\section{The Holevo bound and the price of incompatibility}

Let $\rho_\theta$ be a differentiable family of density operators on a finite-dimensional Hilbert space, with real parameters $\theta_1,\dots,\theta_n$ and $\partial_i=\partial/\partial\theta_i$. The symmetric logarithmic derivatives (SLDs) are Hermitian operators $L_i$ with
\begin{equation}
\partial_i\rho=\tfrac12(L_i\rho+\rho L_i),\qquad F_{ij}+iD_{ij}=\mathrm{Tr}(\rho L_iL_j),
\end{equation}
where $F$ is real symmetric and $D$ real antisymmetric. Assume that $F$ is invertible. The weight matrix $W$ is real, symmetric and positive definite, and $\|\cdot\|_1$ is the sum of singular values.

For Hermitian $X=(X_1,\dots,X_n)$ put $Z_{ij}[X]=\mathrm{Tr}(\rho X_iX_j)$. Call $X$ admissible if $\mathrm{Tr}(\rho X_j)=0$ and $\mathrm{Tr}(\partial_i\rho\,X_j)=\delta_{ij}$. The Holevo bound is
\begin{equation}
C_H=\inf_{X\ \mathrm{admissible}}\Big\{\mathrm{Tr}(W\,\mathrm{Re}Z[X])+\big\|\sqrt W\,\mathrm{Im}Z[X]\sqrt W\big\|_1\Big\}.
\label{eq:holevo}
\end{equation}

\subsection*{Problem 1: a trace-norm lemma}
Let $A$ be real symmetric and $B$ real antisymmetric, with $A+iB\ge0$. Show that $\|B\|_1\le\mathrm{Tr}A$.

\paragraph{Solution.} Complex conjugation gives $A-iB\ge0$ as well. The matrix $iB$ is Hermitian; let $v_k$ be its orthonormal eigenvectors and $\beta_k$ its eigenvalues. The two inequalities give $|\beta_k|\le v_k^\dagger Av_k$. Summation over $k$ gives
\begin{equation}
\|B\|_1=\sum_k|\beta_k|\le\mathrm{Tr}A.
\label{eq:lemma}
\end{equation}

\subsection*{Problem 2: why $C_H$ bounds the error}
A measurement $\{E_m\}$ with estimates $\hat\theta_j(m)$ is locally unbiased if the errors $\epsilon_j(m)=\hat\theta_j(m)-\theta_j$ have zero mean and $\sum_m\hat\theta_j(m)\mathrm{Tr}(\partial_i\rho\,E_m)=\delta_{ij}$. Let $V$ be its error covariance matrix. Show that $\mathrm{Tr}(WV)\ge C_H$.

\paragraph{Solution.} Set $X_j=\sum_m\epsilon_j(m)E_m$. Since $\mathrm{Tr}\,\partial_i\rho=0$, this $X$ is admissible. For a complex vector $c$ let $f_m=\sum_jc_j\epsilon_j(m)$ and $X_c=\sum_jc_jX_j=\sum_mf_mE_m$. Using $\sum_mE_m=1$,
\begin{equation}
0\le\sum_m(f_m-X_c)^\dagger E_m(f_m-X_c)=\sum_m|f_m|^2E_m-X_c^\dagger X_c .
\end{equation}
The expectation value in $\rho$ is $c^\dagger(V-Z[X])c\ge0$, so $V-Z[X]\ge0$. Now apply \eqref{eq:lemma} with $A=\sqrt W(V-\mathrm{Re}Z)\sqrt W$ and $B=-\sqrt W\,\mathrm{Im}Z\sqrt W$:
\begin{equation}
\mathrm{Tr}(WV)\ge\mathrm{Tr}(W\,\mathrm{Re}Z)+\|\sqrt W\,\mathrm{Im}Z\sqrt W\|_1\ge C_H .
\end{equation}

\subsection*{Problem 3: the factor-two limit}
Show that
\begin{equation}
\begin{aligned}
\mathrm{Tr}(WF^{-1})\le C_H&\le\mathrm{Tr}(WF^{-1})+\|\sqrt WF^{-1}DF^{-1}\sqrt W\|_1\\
&\le2\,\mathrm{Tr}(WF^{-1}).
\end{aligned}
\label{eq:chain}
\end{equation}

\paragraph{Solution.} The SLD equation turns the derivative condition into $\mathrm{Re}\,\mathrm{Tr}(\rho L_iX_j)=\delta_{ij}$. Write
\begin{equation}
X_j=\sum_k(F^{-1})_{jk}L_k+Y_j .
\end{equation}
Then $\mathrm{Re}\,\mathrm{Tr}(\rho L_iY_j)=0$, the cross terms drop out of the real part, and
\begin{equation}
\mathrm{Re}Z[X]=F^{-1}+\mathrm{Re}Z[Y]\ge F^{-1}.
\label{eq:split}
\end{equation}
This is the first inequality. The choice $Y=0$ is admissible, because $\mathrm{Tr}(\rho L_k)=\mathrm{Tr}\,\partial_k\rho=0$. It gives
\begin{equation}
Z=F^{-1}(F+iD)F^{-1}=F^{-1}+iF^{-1}DF^{-1},
\label{eq:zsld}
\end{equation}
and its value in \eqref{eq:holevo} is the second inequality. This $Z$ is a Gram matrix, hence $Z\ge0$ and $\sqrt WZ\sqrt W\ge0$. The lemma \eqref{eq:lemma} bounds the trace norm by $\mathrm{Tr}(WF^{-1})$, which is the third inequality.

\subsection*{Problem 4: weak commutativity}
Show that $C_H=\mathrm{Tr}(WF^{-1})$ if and only if $\mathrm{Tr}(\rho[L_i,L_j])=0$ for all pairs.

\paragraph{Solution.} Since $\mathrm{Tr}(\rho[L_i,L_j])=2iD_{ij}$, the condition reads $D=0$. If $D=0$, the first two bounds in \eqref{eq:chain} coincide.

Conversely, let $C_H=\mathrm{Tr}(WF^{-1})$ and take admissible $X^{(\nu)}$ whose values in \eqref{eq:holevo} converge to $C_H$. By \eqref{eq:split} the two non-negative terms $\mathrm{Tr}(W\,\mathrm{Re}Z[Y^{(\nu)}])$ and $\|\sqrt W\,\mathrm{Im}Z[X^{(\nu)}]\sqrt W\|_1$ both tend to zero. As $W$ is positive definite, $\mathrm{Tr}(\rho Y_j^{(\nu)2})\to0$ for each $j$. The Cauchy--Schwarz inequality
\begin{equation}
|\mathrm{Tr}(\rho L_iY_j)|^2\le F_{ii}\,\mathrm{Tr}(\rho Y_j^2)
\end{equation}
removes the cross terms in the limit, so $Z[X^{(\nu)}]$ tends to \eqref{eq:zsld}. Its imaginary part must vanish: $F^{-1}DF^{-1}=0$, hence $D=0$.

\subsection*{Problem 5: the factor two is attained}
A two-level system has Bloch vector $(\theta_1,\theta_2,\sqrt{r^2-\theta_1^2-\theta_2^2})$ with $0<r\le1$. Find $C_H$ at $\theta=0$ for $W=1$.

\paragraph{Solution.} Here $\rho=\frac12(1+r\sigma_z)$, $\partial_1\rho=\frac12\sigma_x$ and $\partial_2\rho=\frac12\sigma_y$. Because $\sigma_z$ anticommutes with $\sigma_x$ and $\sigma_y$, the SLDs are $L_1=\sigma_x$ and $L_2=\sigma_y$. Thus $F=1$ and $D_{12}=r$. The admissible operators are $X_j=L_j+b_j(\sigma_z-r)$ with real $b_j$, and
\begin{equation}
Z_{ij}=\delta_{ij}+iD_{ij}+(1-r^2)b_ib_j .
\end{equation}
The last term is real and adds $(1-r^2)(b_1^2+b_2^2)\ge0$ to the trace, so $b=0$ is optimal. The singular values of $D$ are $r,r$, and
\begin{equation}
C_H=2+2r=(1+r)\,\mathrm{Tr}F^{-1}.
\end{equation}
At $r=1$ the ratio is 2, so the constant in \eqref{eq:chain} cannot be lowered.

\subsection*{Problem 6: two quantum-dot emitters}
Two equally bright, mutually incoherent quantum dots lie at $c\pm s/2$ on a line, with $s>0$. In a one-dimensional imaging model each registered photon has the state
\begin{equation}
\rho=\tfrac12\big(|\psi_+\rangle\langle\psi_+|+|\psi_-\rangle\langle\psi_-|\big),\qquad \psi_\pm(x)=\psi(x-c\mp s/2),
\end{equation}
with $\psi(x)=(2\pi\sigma^2)^{-1/4}e^{-x^2/4\sigma^2}$ and lengths referred to the object plane. Find $C_H$ for the centroid $c$ and the separation $s$ from $N$ independent photons, with $W=\mathrm{diag}(w_c,w_s)$.

\paragraph{Solution.} \emph{Reduction.} At fixed $(c,s)$, $\rho$ and its first derivatives act on the span of $\psi_\pm$ and $\psi'_\pm$. Compressing a measurement to this finite-dimensional space preserves its probabilities and their first derivatives, so the results above apply. In the eigenbasis $\rho|a\rangle=p_a|a\rangle$,
\begin{equation}
\langle a|L_i|b\rangle=\frac{2\langle a|\partial_i\rho|b\rangle}{p_a+p_b},\qquad
F_{ii}=\sum_{p_a+p_b>0}\frac{2|\langle a|\partial_i\rho|b\rangle|^2}{p_a+p_b},
\end{equation}
with $L_i$ set to zero between null vectors of $\rho$.

\emph{Weak commutativity.} Reflection about the centroid leaves $\rho$ and $\partial_s\rho$ unchanged and reverses the sign of $\partial_c\rho$. Hence $L_s$ is even and $L_c$ is odd, and $\mathrm{Tr}(\rho L_cL_s)$ equals its own negative. Both $F_{cs}$ and $D_{cs}$ vanish.

\emph{Separation.} Let $u_\pm=(\psi_+\pm\psi_-)/2$, so that $\rho=\sum_\pm|u_\pm\rangle\langle u_\pm|$. These vectors have opposite parity and squared norms $p_\pm=(1\pm\delta)/2$, where $\delta=\langle\psi_+|\psi_-\rangle=e^{-s^2/8\sigma^2}$. Since $\partial_s$ preserves parity, the two sectors contribute separately. In each, the component of $\partial_su$ along $u$ and the component orthogonal to it add up to $4\|\partial_su\|^2$. With $\partial_su_\pm=-(\psi'_+\mp\psi'_-)/4$ and $\kappa^2=\|\psi'\|^2=1/4\sigma^2$,
\begin{equation}
F_{ss}=4\sum_\pm\|\partial_su_\pm\|^2=\kappa^2=\frac1{4\sigma^2}.
\end{equation}

\emph{Centroid.} Translation gives $\langle a|\partial_c\rho|b\rangle=(p_b-p_a)\langle a|\partial_x|b\rangle$ up to an overall sign. Insert $(p_a-p_b)^2=(p_a+p_b)^2-4p_ap_b$. The first part sums to $4\kappa^2$. In the second, the diagonal elements vanish because the functions are real, and $p_++p_-=1$:
\begin{equation}
F_{cc}=4\kappa^2-16\,|\langle u_+|\partial_x|u_-\rangle|^2 .
\end{equation}
The matrix element is $g/2$ with $g=\langle\psi_-|\psi'_+\rangle=-d\delta/ds=s\delta/4\sigma^2$. Therefore
\begin{equation}
F_{cc}=4(\kappa^2-g^2)=\frac{1-te^{-t}}{\sigma^2},\qquad t=\frac{s^2}{4\sigma^2}.
\end{equation}

\emph{Bound.} For $\rho^{\otimes N}$ the SLDs are sums of one-photon SLDs. Their cross terms vanish because $\mathrm{Tr}(\rho L_i)=0$, so $F$ and $D$ are both multiplied by $N$. With $D=0$, Problem 4 gives
\begin{equation}
C_H^{(N)}=\frac{\sigma^2}{N}\left(\frac{w_c}{1-te^{-t}}+4w_s\right).
\end{equation}
This is the weighted sum of the two single-parameter SLD bounds: in this model incompatibility adds nothing to $C_H$. Since $te^{-t}$ has its maximum $1/e$ at $t=1$, the centroid term is largest at $s=2\sigma$, where it is 1.58 times $w_c\sigma^2/N$.

\emph{Numbers.} Take the assumed values $\sigma=$ 100 nm, $s=$ 50 nm and $N=$ 10000, with $w_c=w_s=1$. The lower bounds on the standard deviations are 1.03 nm for the centroid and 2 nm for the separation. The sum of the variances is bounded by $C_H^{(N)}=$ 5.06 nm$^2$. The inequalities \eqref{eq:chain} without the value of $D$ would allow $C_H^{(N)}$ to reach 10.1 nm$^2$; weak commutativity selects the lower end.

The separation $s$ is varied in the plot, which shows the lower bounds on the two standard deviations at fixed $\sigma=$ 100 nm and $N=$ 10000. The bound for the separation stays constant, while the bound for the centroid rises to a maximum at $s=2\sigma$ and then falls back towards its small-separation value.

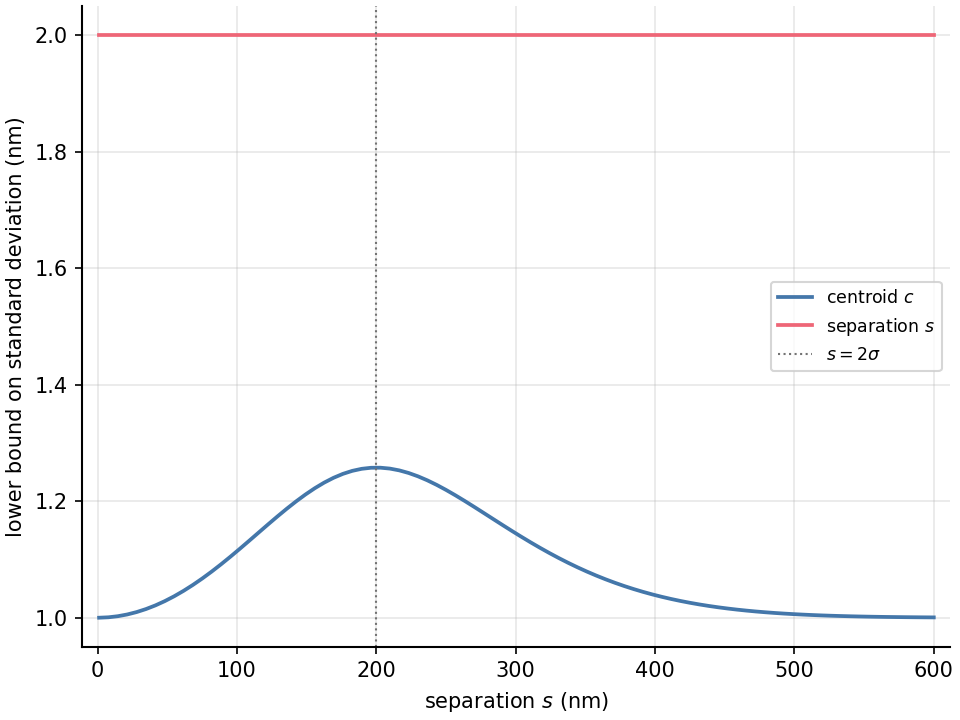

